Dear colleague,

A cubic crystal can be birefringent when its polarization depends on the wave vector of the light as well as on the frequency. This dependence is called spatial dispersion. For your calcium fluoride measurement at 157 nm I will solve the smallest model that has the effect, put numbers into it, and compare it with the general statement for the full cubic class $m\bar 3m$, which I take as the premise for your sample.

Let $\mathbf l=(l_1,l_2,l_3)$ be the unit vector along the wave vector inside the crystal, referred to the cube axes, and define

$$S=l_1^2l_2^2+l_2^2l_3^2+l_3^2l_1^2,\qquad P=l_1^2l_2^2l_3^2 .$$

With the dielectric tensor kept to second order in the wave vector, and that term treated as a first-order perturbation, the two refractive indices differ by

$$|\Delta n|=4\,\Delta n_{110}\sqrt{S^2-3P}, \tag{1}$$

where $\Delta n_{110}$ is the magnitude of the difference along [110].

## Three oscillators and one coupling

I take an unbounded, unstrained, lossless and nonmagnetic medium. Waves vary as $\exp[i(\mathbf k\cdot\mathbf r-\omega t)]$, with $\mathbf k=nk_0\mathbf l$ and $k_0=\omega/c=2\pi/\lambda$, where $\lambda$ is the vacuum wavelength. I write the polarization as $\varepsilon_0\mathbf u$, so that $\mathbf u$ has the units of the macroscopic field $\mathbf E$.

The three components of a vector transform irreducibly under the cubic group, so three modes are the fewest that can carry a polarization. With a common resonance frequency and no gradient term they form an isotropic medium. I therefore add one coupling, which stiffens each component against variation along its own axis:

$$\frac{\partial^2u_i}{\partial t^2}+\omega_0^2u_i-v^2\frac{\partial^2u_i}{\partial x_i^2}=\Omega^2E_i,\qquad i=1,2,3. \tag{2}$$

There is no sum over $i$. Here $\omega_0$ is the resonance frequency, $\Omega$ sets the oscillator strength and $v$ is a speed. Permuting or reversing the axes leaves this set of equations unchanged, so the model has the symmetry $m\bar 3m$.

For $\omega<\omega_0$ define the positive numbers

$$\chi_0=\frac{\Omega^2}{\omega_0^2-\omega^2},\qquad n_0=\sqrt{1+\chi_0},\qquad g=\left(\frac{vk_0}{\Omega}\right)^2 ,$$

and the matrix $M=\mathrm{diag}(l_1^2,l_2^2,l_3^2)$. For a plane wave, (2) becomes

$$\left(\frac{1}{\chi_0}+gn^2M\right)\mathbf u=\mathbf E. \tag{3}$$

## Solving the model

Maxwell's equations require $n^2[\mathbf E-\mathbf l(\mathbf l\cdot\mathbf E)]=\mathbf E+\mathbf u$. I look for waves with real $n>1$ and put $\chi=n^2-1$. The longitudinal part of this equation is $\mathbf E_L=-\mathbf u_L$ and the transverse part is $\mathbf E_T=\mathbf u_T/\chi$, so

$$\mathbf E=\frac{\mathbf u}{\chi}-\frac{n^2}{\chi}\,\mathbf l\,(\mathbf l\cdot\mathbf u).$$

Insert this into (3), and define $\mu$ and $\eta$ by

$$\frac1\chi=\frac1{\chi_0}+gn^2\mu,\qquad \eta=g\chi. \tag{4}$$

After division by $gn^2$, what remains is an eigenvalue problem for a real symmetric $3\times3$ matrix:

$$\left(M+\frac{\mathbf l\,\mathbf l^{T}}{\eta}\right)\mathbf u=\mu\,\mathbf u. \tag{5}$$

The matrix is positive semidefinite, so $\mu\ge0$ and $\chi\le\chi_0$. Its expectation value along $\mathbf l$ exceeds $1/\eta$, and hence so does its largest eigenvalue. In (4) that eigenvalue would demand $1/\chi>1/\chi_0+n^2/\chi$, which is impossible for $n>1$. The two lower eigenvalues are the ones that describe our two light waves.

For the characteristic equation use $\det(A+\mathbf l\mathbf l^T/\eta)=\det A+\mathbf l^T(\mathrm{adj}\,A)\,\mathbf l/\eta$ with $A=M-\mu$. Since the $l_i^2$ sum to one,

$$\det A=P-S\mu+\mu^2-\mu^3,$$

$$\mathbf l^T(\mathrm{adj}\,A)\,\mathbf l=l_1^2(l_2^2-\mu)(l_3^2-\mu)+\text{cyclic}=\mu^2-2S\mu+3P .$$

The eigenvalues therefore satisfy

$$\mu^2-2S\mu+3P+\eta\,(P-S\mu+\mu^2-\mu^3)=0. \tag{6}$$

No expansion has been made, and the direction enters through $S$ and $P$ alone. Once $\mu$ is known, (4) is a quadratic equation for $\chi$, whose positive root gives

$$n^2(\mu)=1+\frac{2}{b+\sqrt{b^2+4g\mu}},\qquad b=\frac1{\chi_0}+g\mu. \tag{7}$$

Along the three principal directions the left side of (6) factorizes:

$$[100]:\quad \mu^2\,[1+\eta(1-\mu)],$$

$$[111]:\quad (\mu-\tfrac13)^2\,[1+\eta(\tfrac13-\mu)],$$

$$[110]:\quad \mu\,(\mu-\tfrac12)\,[1+\eta(\tfrac12-\mu)].$$

In each case the last bracket holds the discarded eigenvalue. Along [100] and [111] the two waves share one value of $\mu$, so the birefringence vanishes for any $g$. Along [110] the wave polarized along [001] has $\mu=0$ and index $n_0$, because its polarization does not vary along its own axis. The wave polarized along $[1\bar10]$ has $\mu=\tfrac12$ and the lower index $n(\tfrac12)$.

## The angular law

As $\eta\to0$, the term $\mathbf l\mathbf l^T/\eta$ in (5) forces the two light waves to be transverse. Their eigenvalues become those of $T$, the $2\times2$ restriction of $M$ to the plane normal to $\mathbf l$, and (6) gives them as

$$\mu_\pm=S\pm\sqrt{S^2-3P}. \tag{8}$$

Each equals $\sum_i(l_ie_i)^2$ for a transverse unit eigenvector $\mathbf e$. The numbers $l_ie_i$ sum to zero, and by the Cauchy–Schwarz inequality their magnitudes sum to at most one. The positive ones and the negative ones thus each total at most $\tfrac12$ in magnitude, which gives $0\le\mu_\pm\le\tfrac12$.

The effect of finite $\eta$ can be bounded. Let $Q=1-\mathbf l\mathbf l^T$, $\mathbf w=QM\mathbf l$ and $m=\sum_il_i^4$. Eliminating the longitudinal component from (5) replaces $T$ by

$$T-\frac{\mathbf w\mathbf w^T}{1/\eta+m-\mu}.$$

Now $|\mathbf w|^2=\sum_il_i^6-m^2$ is the variance of the numbers $l_i^2$ taken with weights $l_i^2$. These numbers lie between 0 and 1, so the variance is at most $\tfrac14$. By eigenvalue interlacing the two lower roots of (6) do not exceed $\mu_-$ and $\mu_+$ respectively, and hence do not exceed $\tfrac12$. For $\eta<2$ each root therefore obeys

$$0\le\mu_\pm-\mu\le\frac{\eta}{4-2\eta} \tag{9}$$

in every direction.

Expanding (7) gives $n=n_0-\tfrac12gn_0\chi_0^2\mu+O(g^2)$. By (9), replacing $\mu$ by $\mu_\pm$ changes this at order $g^2$, so

$$n_\pm=n_0-\tfrac12gn_0\chi_0^2\,\mu_\pm+O(g^2).$$

To first order the two indices differ by $gn_0\chi_0^2\sqrt{S^2-3P}$. Along [110], where $S=\tfrac14$ and $P=0$, the square root is $\tfrac14$. We obtain (1), with

$$\Delta n_{110}=\tfrac14\,g\,n_0\chi_0^2. \tag{10}$$

Since $\mu_+-\mu_-\le\tfrac12$, no direction has a larger first-order birefringence than [110]. The zeros follow from the identity

$$2(S^2-3P)=l_1^4(l_2^2-l_3^2)^2+l_2^4(l_3^2-l_1^2)^2+l_3^4(l_1^2-l_2^2)^2 .$$

The right side vanishes if and only if the three products $l_i^2l_j^2$ with $i\ne j$ are equal. If their common value is zero, two cosines vanish and we have a cube axis. Otherwise all three $l_i^2$ are equal and we have a body diagonal. The law thus has seven axes without birefringence: three cube axes and four body diagonals.

## Numbers

I assume $\hbar\omega_0$ = 12 eV, $\hbar\Omega$ = 10 eV and $v$ = 5 × 10⁵ m/s. These are round parameters for a model lens crystal, so the magnitudes below belong to the model and are not values for calcium fluoride.

At 157 nm the photon energy is 7.90 eV. Then $\chi_0$ = 1.225, $n_0$ = 1.492 and $g$ = 1.73 × 10⁻⁶. Equation (10) gives $\Delta n_{110}$ = 9.71 × 10⁻⁷, an optical path difference of 9.71 nm per centimetre of crystal. With $\eta\le g\chi_0$, the bound (9) on the shift of $\mu$ is 5.3 × 10⁻⁷.

As a check I also solved the model without expanding in $g$. For [110] I used (7). For the other birefringent directions I used Maxwell's equations in the form that makes $1/n^2$ a nonzero eigenvalue of $Q\varepsilon^{-1}Q$, iterating from $n=n_0$. By (3), the relative dielectric tensor is diagonal, with

$$\varepsilon_{ii}=1+\frac{1}{1/\chi_0+gn^2l_i^2}. \tag{11}$$

The last column gives the unexpanded splitting divided by that of (1), minus one.

| Direction | $S$ | $P$ | $4\sqrt{S^2-3P}$ | $\lvert\Delta n\rvert$ from (1) | Relative departure |
|---|---|---|---|---|---|
| [100] | 0 | 0 | 0 | 0 | both vanish |
| [111] | 1/3 | 1/27 | 0 | 0 | both vanish |
| [110] | 1/4 | 0 | 1 | 9.71 × 10⁻⁷ | −3.3 × 10⁻⁶ |
| [210] | 0.160 | 0 | 0.640 | 6.21 × 10⁻⁷ | −2.5 × 10⁻⁶ |
| [211] | 1/4 | 0.0185 | 0.333 | 3.24 × 10⁻⁷ | −4.0 × 10⁻⁶ |
| [321] | 1/4 | 0.0131 | 0.608 | 5.91 × 10⁻⁷ | −3.5 × 10⁻⁶ |

The frequency enters (1) through the prefactor. At 193 nm the same oscillators give $\Delta n_{110}$ = 3.82 × 10⁻⁷, with the same angular pattern.

## The general statement

Now drop the oscillators. Take any lossless, nonmagnetic, reciprocal crystal of class $m\bar3m$ whose dielectric tensor can be expanded in powers of $\mathbf k$. Inversion symmetry removes the linear term, leaving

$$\varepsilon_{ij}=n_0^2\,\delta_{ij}+\sum_{p,q}\alpha_{ijpq}k_pk_q$$

to second order, with $\alpha_{ijpq}$ real and symmetric in each index pair. Cubic symmetry allows three independent components: $\alpha_{11}=\alpha_{1111}$, $\alpha_{12}=\alpha_{1122}$ and $\alpha_{44}=\alpha_{1212}$. Thus $\varepsilon_{11}=n_0^2+\alpha_{11}k_1^2+\alpha_{12}(k_2^2+k_3^2)$ and $\varepsilon_{12}=2\alpha_{44}k_1k_2$, or in matrix form

$$\varepsilon=n_0^2+k^2\left(\alpha_{12}+2\alpha_{44}\,\mathbf l\mathbf l^T+\alpha_aM\right),\qquad \alpha_a=\alpha_{11}-\alpha_{12}-2\alpha_{44}.$$

The unperturbed waves are transverse and degenerate. To first order in the $\alpha$'s we may put $k=n_0k_0$, and the shifts of $n^2$ are the eigenvalues of the perturbation restricted to the transverse plane. The first term in the bracket shifts both waves equally, the second has no transverse part, and the third restricts to $\alpha_aT$. Hence

$$n_\pm=n_0+\tfrac12n_0k_0^2\,(\alpha_{12}+\alpha_a\mu_\pm),\qquad \Delta n_{110}=\tfrac14n_0k_0^2\,|\alpha_a| ,$$

and (8) gives (1) again.

Expanding (11) shows that the model is the special case $\alpha_{12}=\alpha_{44}=0$, $\alpha_a=\alpha_{11}=-\chi_0^2v^2/\Omega^2$, which is −0.00163 nm² for my parameters. With this value the general prefactor reduces to (10). The two constants that the model lacks leave the splitting unchanged at fixed $\alpha_a$, so the model has the full angular dependence and the polarization axes of the general case. Symmetry leaves the size and sign of $\alpha_a$ open, and those are what you need to measure.

## What to measure

A scan from [001] through [111] to [110] gives both. Put $\mathbf l=(\sin\theta/\sqrt2,\ \sin\theta/\sqrt2,\ \cos\theta)$, with $\theta$ measured inside the crystal. The wave polarized along $[1\bar10]$, normal to the scan plane, has $\mu_\perp=\tfrac12\sin^2\theta$. The wave polarized in the plane has $\mu_\parallel=\tfrac32\sin^2\theta\cos^2\theta$. The signed difference is

$$n_\perp-n_\parallel=\tfrac14n_0k_0^2\,\alpha_a\,\sin^2\theta\,(1-3\cos^2\theta). \tag{12}$$

Its value at [110] fixes $\alpha_a$. It changes sign at [111], where $\theta$ = 54.7°. At [112], where $\theta$ = 35.3°, it has an extremum equal to $-\tfrac13$ of the [110] value. That ratio contains no material constant, so it tests the law directly.

The two indices touch at [001], cross at [111] and lie furthest apart at [110], as the plot of their first-order shifts from $n_0$ and of their difference (12) shows for the model at 157 nm. Because the model's $\alpha_a$ is negative, $n_\perp-n_\parallel$, expressed as a path difference per unit length, rises to 3.24 nm/cm at [112] before falling to −9.71 nm/cm at [110].

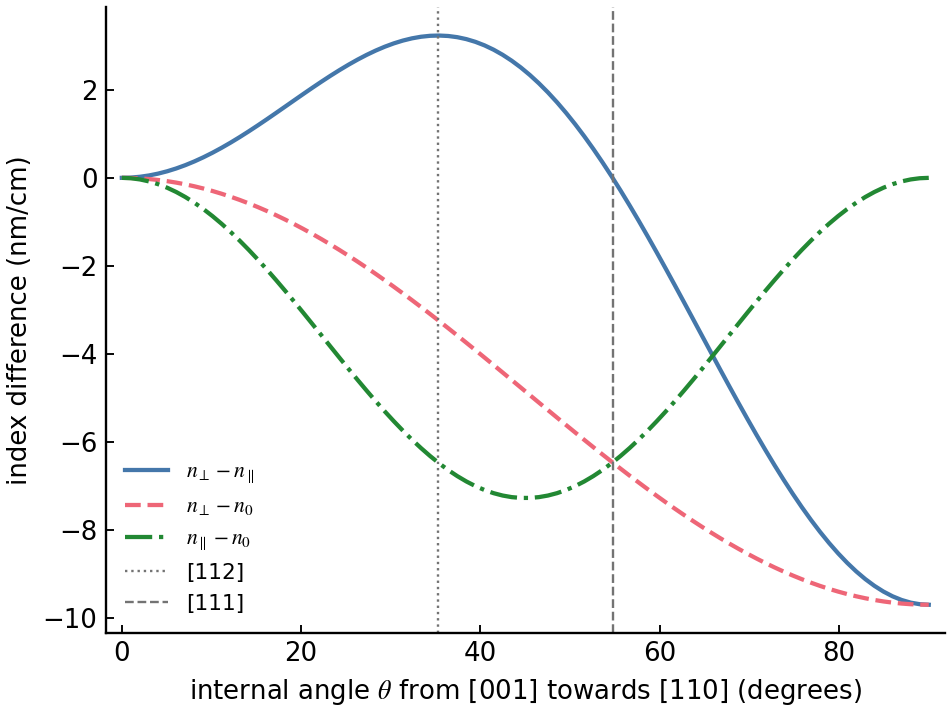

Over a path $L$ = 40 mm along [110], the model gives a path difference $\Delta n_{110}L$ = 38.8 nm, or a phase of 89.0°. Place the sample between crossed polarizers whose axes bisect its own, and take equal surface transmission for the two waves. The analyser then passes the fraction $\sin^2(\pi\Delta n_{110}L/\lambda)$ = 0.49 of the light reaching it.

The two kinds of zero make different demands on your alignment. By (12), a small tilt $\delta$ in the scan plane, in radians, gives $|\Delta n|\simeq2\Delta n_{110}\delta^2$ near [001] and $|\Delta n|\simeq\tfrac{4\sqrt2}{3}\Delta n_{110}|\delta|$ near [111]. For an internal tilt of 1° towards [110] and the same path, (12) gives the model a path difference of 0.024 nm near the cube axis and 1.3 nm near the body diagonal.

Finally, the cube axes let you separate this effect from a uniform anisotropy that is independent of $\mathbf k$, described by a small real symmetric addition $\delta\varepsilon$. To first order, absence of splitting along [001] requires $\delta\varepsilon_{11}=\delta\varepsilon_{22}$ and $\delta\varepsilon_{12}=0$, and likewise for the other two axes. The three conditions together make $\delta\varepsilon$ a multiple of the identity. Any such anisotropy therefore shows along at least one cube axis, where the birefringence (1) is zero.